# Inferring a growth law and its composition error

**Model.** Si$_{1-x}$Ge$_x$ grows from germane and one silicon precursor at fixed temperature and pressure. With $r$ the ratio of germane flow to precursor flow,

$$\frac{x^n}{1-x}=k\,r,\qquad 0<x<1,\quad k>0.$$

The silane law has $n=1$, the dichlorosilane law $n=2$.

**Data, made for this exercise.** Both runs used the same precursor, but the log omits which of the two it was.

| Run | $r$ | $x$ |
|---|---|---|
| 1 | 0.100 | 0.202 |
| 2 | 0.400 | 0.500 |

The true ratio is $r_i(1+e_i)$ with $|e_i|\le\varepsilon$, where $\varepsilon$ is 2 percent. The true composition is $x_i+\delta_i$ with $|\delta_i|\le\delta$, where $\delta$ = 0.0005 is the rounding half-width.

**Problem.** Find the precursor, $k$, and the composition error that the flow error causes in run 2. Carry all data errors through to first order.

## Solution

**Exponent.** Take logarithms:

$$n\ln x_i-\ln(1-x_i)=\ln k+\ln r_i.$$

Subtracting run 1 from run 2 removes $k$:

$$n=\frac{\ln(r_2/r_1)+\ln\dfrac{1-x_2}{1-x_1}}{\ln(x_2/x_1)}.$$

The data give $n$ = 1.014.

**Its error.** Differentiate the logarithmic law, with $s_i=n/x_i+1/(1-x_i)$:

$$\ln x_i\,dn+s_i\delta_i=\frac{dk}{k}+e_i.$$

Subtract again and take the worst signs. Since $x_2>x_1$,

$$|dn|\le\frac{2\varepsilon+(s_1+s_2)\delta}{\ln(x_2/x_1)}.$$

The bound is 0.050. The interval for $n$ contains 1 and excludes 2, so the precursor is silane.

**Coefficient.** Set $n=1$. Each run gives $k_i=x_i/[(1-x_i)r_i]$: 2.531 and 2.500. Averaging their logarithms gives $k=\sqrt{k_1k_2}$ = 2.516, with

$$\frac{dk}{k}=\frac12\sum_{i=1}^{2}\left[\frac{\delta_i}{x_i(1-x_i)}-e_i\right],$$

$$\left|\frac{dk}{k}\right|\le\varepsilon+\frac{\delta}{2}\sum_{i=1}^{2}\frac1{x_i(1-x_i)}.$$

This bound is 2.3 percent, or 0.057 in $k$.

**Composition error.** Now hold $n$ and $k$ fixed and let the ratio change by a small relative error $e$:

$$\left(\frac nx+\frac1{1-x}\right)dx=e
\quad\Rightarrow\quad
dx=\frac{x(1-x)}{n-(n-1)x}\,e.$$

Hence

$$dx_{\text{silane}}=x(1-x)e,\qquad dx_{\text{DCS}}=\frac{x(1-x)}{2-x}\,e,$$

where DCS denotes dichlorosilane. For run 2, at $x$ = 0.500, the silane law gives $|dx|\le$ 0.0050.

**Upper bounds over all compositions.** For silane,

$$x(1-x)=\tfrac14-\left(x-\tfrac12\right)^2\le\tfrac14,$$

so $|dx|\le|e|/4$, with equality at $x=1/2$. Run 2 sits at this maximum.

For dichlorosilane put $y=2-x$:

$$\frac{x(1-x)}{2-x}=3-\left(y+\frac2y\right)\le3-2\sqrt2,$$

because $y+2/y\ge2\sqrt2$ for $y>0$. Equality holds at $y=\sqrt2$, that is $x=2-\sqrt2$. Thus $|dx|\le(3-2\sqrt2)|e|$, which is 0.0034 for $|e|=\varepsilon$.

Composition $x$ runs from 0 to 1 in the plot of $|dx|$ for both laws, with the flow error held at $|e|=\varepsilon$ = 2 percent. The silane curve lies above the dichlorosilane curve at every composition between the end points, and the two draw together towards pure germanium. The dichlorosilane maximum is lower and lies at a higher germanium content.

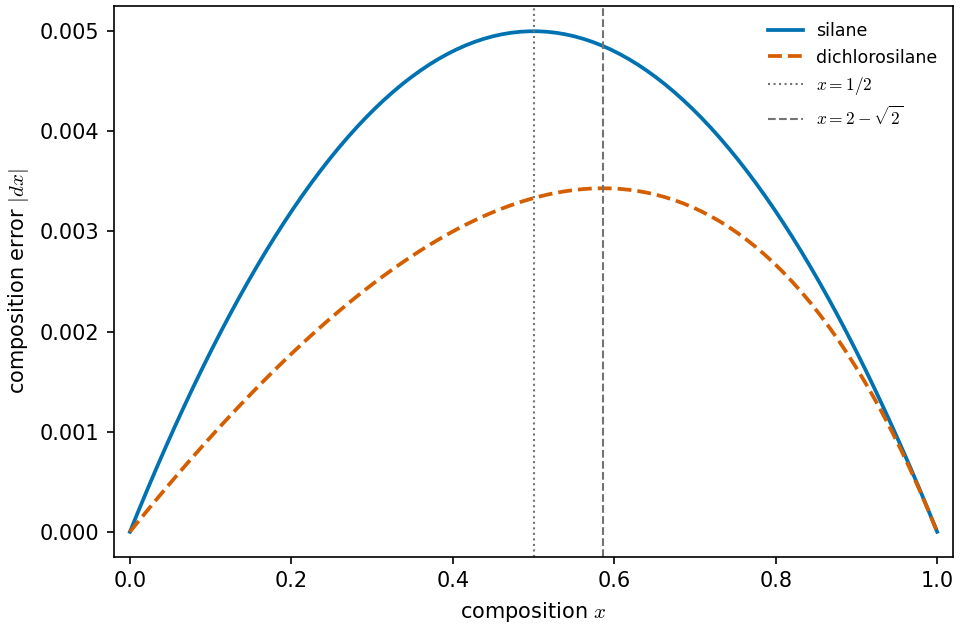

**Answer.** The precursor is silane, $k$ = 2.52 ± 0.06, and the flow error shifts the composition of run 2 by at most 0.50 atomic percent Ge, counted among Si and Ge atoms.